## Retained dose of implanted ions in a receding surface

An ion that comes to rest below a surface being etched stays in the solid until the surface reaches it. Implantation and etching therefore settle into a balance in which the solid holds a finite number of implanted atoms per unit area, the **retained dose**. We derive it for F⁺ ions entering silicon in an SF₆ plasma, first from a continuity equation and then by counting the residence times of single atoms under random, layer-by-layer removal.

### Premises and notation

The solid fills a half-space, and the depth $z\ge 0$ is measured inward from the instantaneous surface. Both derivations use four premises.

1. From time $t=0$ a constant flux $\Gamma$ of F⁺ ions strikes a solid that holds no implanted atoms at the start. Every ion comes to rest in the solid, at a depth drawn from a range density $p(z)$ with unit integral and finite mean.
2. The host has a constant number density $n$. The implanted atoms add no volume and do not change $p$.
3. An implanted atom does not diffuse. It leaves the solid when the surface reaches it, and in no other way.
4. On average, $Y$ host atoms are removed per incident F⁺ ion, with $Y$ constant. This is the total yield: silicon removed by sputtering, by ion-enhanced reaction, by other ion species or by neutral atoms alone is all counted in it.

The concentration $C$ refers to the fluorine that arrived as F⁺ ions; fluorine from other ions or from neutral atoms is not included. Define the mean projected range $R_p$ and the probability $P(z)$ that an ion stops deeper than $z$:

$$
R_p=\int_0^\infty z\,p(z)\,dz,\qquad P(z)=\int_z^\infty p(z')\,dz' .
$$

Then $P(0)=1$, $P(\infty)=0$ and $dP/dz=-p$. The solid loses $Y\Gamma$ atoms per unit area and time, so its surface recedes at the mean speed

$$
v=\frac{Y\Gamma}{n}. \tag{1}
$$

We shall show that the steady profile and the steady retained dose $N=\int_0^\infty C\,dz$ are

$$
C(z)=\frac{n}{Y}\,P(z),\qquad N=\frac{nR_p}{Y}. \tag{2}
$$

### First derivation: continuity in the moving frame

Treat the solid as a continuum whose plane surface moves uniformly at the speed $v$. Let $x$ be a coordinate fixed in the solid, with the surface at $x=vt$, and let $c(x,t)$ be the concentration of implanted atoms. By premise 3, the concentration at a point that is still inside the solid changes through deposition alone:

$$
\frac{\partial c}{\partial t}=\Gamma\,p(x-vt),\qquad x>vt .
$$

Pass to the frame of the surface by setting $z=x-vt$ and $C(z,t)=c(z+vt,t)$. The chain rule gives $\partial_t C=\partial_t c+v\,\partial_x c$ and $\partial_z C=\partial_x c$, so

$$
\frac{\partial C}{\partial t}-v\frac{\partial C}{\partial z}=\Gamma\,p(z). \tag{3}
$$

This is a continuity equation with the source $\Gamma p$ and the flux $-vC$, directed toward the surface. Its characteristics, the lines $z+vt=\text{const}$, run out of the solid at $z=0$. No boundary condition is therefore imposed there, and the initial condition $C(z,0)=0$ fixes the solution.

The material found at depth $z$ at time $t$ lay at depth $z+v(t-t')$ at the earlier time $t'$. Integrating the source along this path and substituting $z'=z+v(t-t')$ gives

$$
C(z,t)=\Gamma\int_0^t p\big(z+v(t-t')\big)\,dt'
=\frac{\Gamma}{v}\int_z^{z+vt}p(z')\,dz' .
$$

By Eq. (1), $\Gamma/v=n/Y$, and hence

$$
C(z,t)=\frac{n}{Y}\big[P(z)-P(z+vt)\big]. \tag{4}
$$

As $t\to\infty$ the second term vanishes, which leaves the profile in Eq. (2).

To find the dose, integrate the steady profile over depth. The integrand is non-negative, so the order of integration over the region $0\le z\le z'$ may be exchanged:

$$
N=\frac{n}{Y}\int_0^\infty dz\int_z^\infty p(z')\,dz'
=\frac{n}{Y}\int_0^\infty p(z')\,dz'\int_0^{z'}dz
=\frac{nR_p}{Y}.
$$

The approach to this value follows from Eq. (4). The integral of $P(z+vt)$ over all depths equals that of $P(z)$ from $vt$ to infinity, so

$$
N(t)=\frac{n}{Y}\int_0^{vt}P(z)\,dz. \tag{5}
$$

At early times $P\to1$ over the whole interval and $N(t)\to\Gamma t$, the delivered dose. In the steady state the outflow through the surface is $vC(0)=\Gamma$, equal to the inflow.

### Second derivation: residence times under random removal

Divide a column of the solid into layers of thickness $a$, numbered $1,2,\dots$ from its current top. An ion stops in layer $j$ with the probability

$$
p_j=\int_{(j-1)a}^{ja}p(z)\,dz .
$$

Let the top layer be removed as a whole at random instants, which form a Poisson process of rate $k$. Each removal takes $na$ host atoms per unit area. Premise 4 then requires $kna=Y\Gamma$, or

$$
k=\frac{Y\Gamma}{na}. \tag{6}
$$

We take the removals that follow the arrival of an ion to be independent of that arrival and of the depth at which the ion stopped.

Follow one atom that stops in layer $j$. Each removal lowers its layer number by one, and the $j$-th removal takes it out of the solid. At the age $\theta$, the time since its arrival, it is in layer $i\le j$ if $m=j-i$ removals have occurred. The Poisson probability of this event is

$$
w_m(\theta)=\frac{(k\theta)^m}{m!}\,e^{-k\theta}.
$$

The mean time that the atom spends in layer $i$ is the integral of this probability over all ages:

$$
\int_0^\infty w_m(\theta)\,d\theta=\frac{1}{k\,m!}\int_0^\infty u^m e^{-u}\,du=\frac1k .
$$

The atom thus spends the same mean time in every layer from its starting layer to the top, and none in deeper layers.

Now count the atoms present after a long exposure. Per unit area, a mean number $\Gamma\,d\theta$ arrived with ages between $\theta$ and $\theta+d\theta$. Expectation values add even though atoms in the same column share their removal events. The mean number per unit area in layer $i$ is therefore

$$
N_i=\Gamma\sum_{j\ge i}p_j\int_0^\infty w_{j-i}(\theta)\,d\theta
=\frac{\Gamma}{k}\sum_{j\ge i}p_j .
$$

The last sum is the probability of stopping below the top of layer $i$, namely $P\big((i-1)a\big)$. With Eq. (6), the mean concentration in the layer is

$$
C_i=\frac{N_i}{a}=\frac{n}{Y}\,P\big((i-1)a\big). \tag{7}
$$

In the sum of $N_i$ over all layers, each $p_j$ occurs $j$ times. The dose in the layered solid is consequently

$$
N_a=\Gamma\,\frac{\langle j\rangle}{k}=\frac{n}{Y}\,a\langle j\rangle,
\qquad \langle j\rangle=\sum_{j\ge1}j\,p_j . \tag{8}
$$

Since $\langle j\rangle/k$ is the mean residence time of an atom, Eq. (8) has the form of Little's law for a stationary system: the mean population is the arrival rate times the mean stay.

An ion that stops at depth $z$ in layer $j$ satisfies $z\le ja\le z+a$. Averaging this inequality over $p$ gives

$$
\frac{nR_p}{Y}\le N_a\le\frac{n\,(R_p+a)}{Y}. \tag{9}
$$

Let $a\to0$ at fixed $n$, $Y$ and $\Gamma$, with $(i-1)a\to z$. Equation (7) becomes the profile in Eq. (2), and the bounds in Eq. (9) close on $N=nR_p/Y$. The mean residence time tends to $R_p/v$.

### What each route assumes

**The continuity route** adds to the four premises a plane surface that moves at a constant speed, without steps or fluctuations. An atom deposited at depth $z$ then stays for the definite time $z/v$. The route yields the transient, Eqs. (4) and (5), and so proves that the steady state is reached from a clean solid.

**The counting route** assumes removal in whole layers, at Poisson-distributed instants independent of the atom being followed. It uses no differential equation and does not require different columns to recede together, because depth is measured from the top of each column. Its results are averages over removal histories. By Eq. (9), a finite step raises the dose above $nR_p/Y$ by a fraction of at most $a/R_p$.

**Both routes** rest on premises 1–4. Since $P\le1$, the ratio of implanted to host atoms is at most $1/Y$, and the implanted atoms are dilute, in keeping with premise 2, when $Y\gg1$. Neither route assumes a shape for $p$. The steady profile has its maximum at the surface wherever $p$ peaks, because $dC/dz=-(n/Y)\,p\le0$. At fixed $Y$ the steady dose is independent of $\Gamma$. In the continuum, and for layers in the limit $a\to0$, it depends on $p$ through the mean $R_p$ alone.

The role of premise 3 can be found by giving the implanted atoms a constant diffusivity $D$. The steady form of Eq. (3) becomes

$$
D\,C''+v\,C'+\Gamma p=0,
$$

where primes on $C$ denote derivatives with respect to $z$. Suppose that $zC$ and $zC'$ vanish at large depth. Integrating the equation over depth, first as it stands and then multiplied by $z$, gives

$$
D\,C'(0)+v\,C(0)=\Gamma,\qquad vN=\Gamma R_p+D\,C(0).
$$

If the atoms leave solely with the etched material, there is no diffusive flux through the surface and $C'(0)=0$. Then $C(0)=\Gamma/v$ and

$$
N=\frac{n}{Y}\left(R_p+\frac{D}{v}\right). \tag{10}
$$

For such a surface, Eq. (2) requires $D\ll vR_p$. If instead every atom that diffuses to the surface escapes, then $C(0)=0$. The profile differs from that in Eq. (2), but the dose is $nR_p/Y$ for any $D$.

### A model of F⁺ in silicon

Take a silicon-like model solid with an assumed density $n$ = 5 × 10²² cm⁻³, an assumed total yield $Y$ = 20 and an assumed mean range $R_p$ = 2 nm. All the numbers below belong to this model. For the range density assume

$$
p(z)=\frac{z}{\lambda^2}\,e^{-z/\lambda},\qquad \lambda=\frac{R_p}{2},
$$

which peaks at $z=\lambda$. Equations (2) and (5) give

$$
C(z)=\frac{n}{Y}\left(1+\frac{z}{\lambda}\right)e^{-z/\lambda},\qquad
\frac{N(t)}{N}=1-\left(1+\frac{vt}{2\lambda}\right)e^{-vt/\lambda}.
$$

An F⁺ current density of 1 mA/cm² corresponds to $\Gamma$ = 6.24 × 10¹⁵ cm⁻² s⁻¹, and the surface recedes at 25.0 nm/s. The steady surface concentration is 2.5 × 10²¹ cm⁻³, or 5.0 % of the host density. The retained dose is 5.0 × 10¹⁴ cm⁻².

The depth $z$ runs along the horizontal axis of the figure, which shows the profile of Eq. (4) at four times and in the steady state, for $Y$ = 20, $R_p$ = 2 nm and $R_p/v$ = 80.1 ms. At early times the maximum lies inside the solid, near the peak of $p$ at $\lambda$ = 1.0 nm. As the etch proceeds, the maximum moves to the surface and the profile rises toward $(n/Y)P(z)$, the area under which is the steady retained dose.

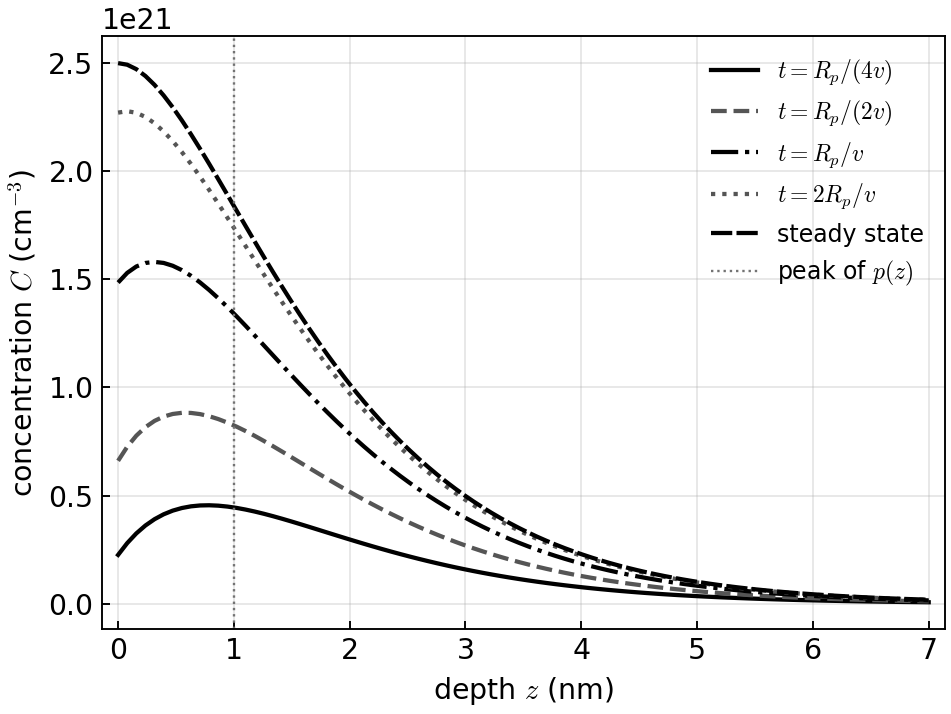

An implanted atom stays for a mean time $R_p/v$ = 80.1 ms. The dose reaches the fraction 0.95 of its steady value after 165 ms, when 4.11 nm of solid has been removed. After an etch of 10 s, the solid holds 0.80 % of all the ions delivered. The diffusivity scale that enters Eq. (10) is $vR_p$ = 5.0 × 10⁻¹³ cm²/s.

For the layered solid, summing Eq. (7) with $q=e^{-a/\lambda}$ gives a geometric series and its derivative:

$$
N_a=\frac{na}{Y}\sum_{m=0}^\infty\left(1+\frac{ma}{\lambda}\right)q^m
=\frac{na}{Y}\left[\frac{1}{1-q}+\frac{a}{\lambda}\,\frac{q}{(1-q)^2}\right].
$$

To first order in $a$ this equals $(n/Y)(R_p+a/2)$. For an assumed step $a$ = 0.1 nm the full expression gives 5.13 × 10¹⁴ cm⁻². This exceeds the continuum dose by 2.5 %, within the bound of 5.0 % set by Eq. (9).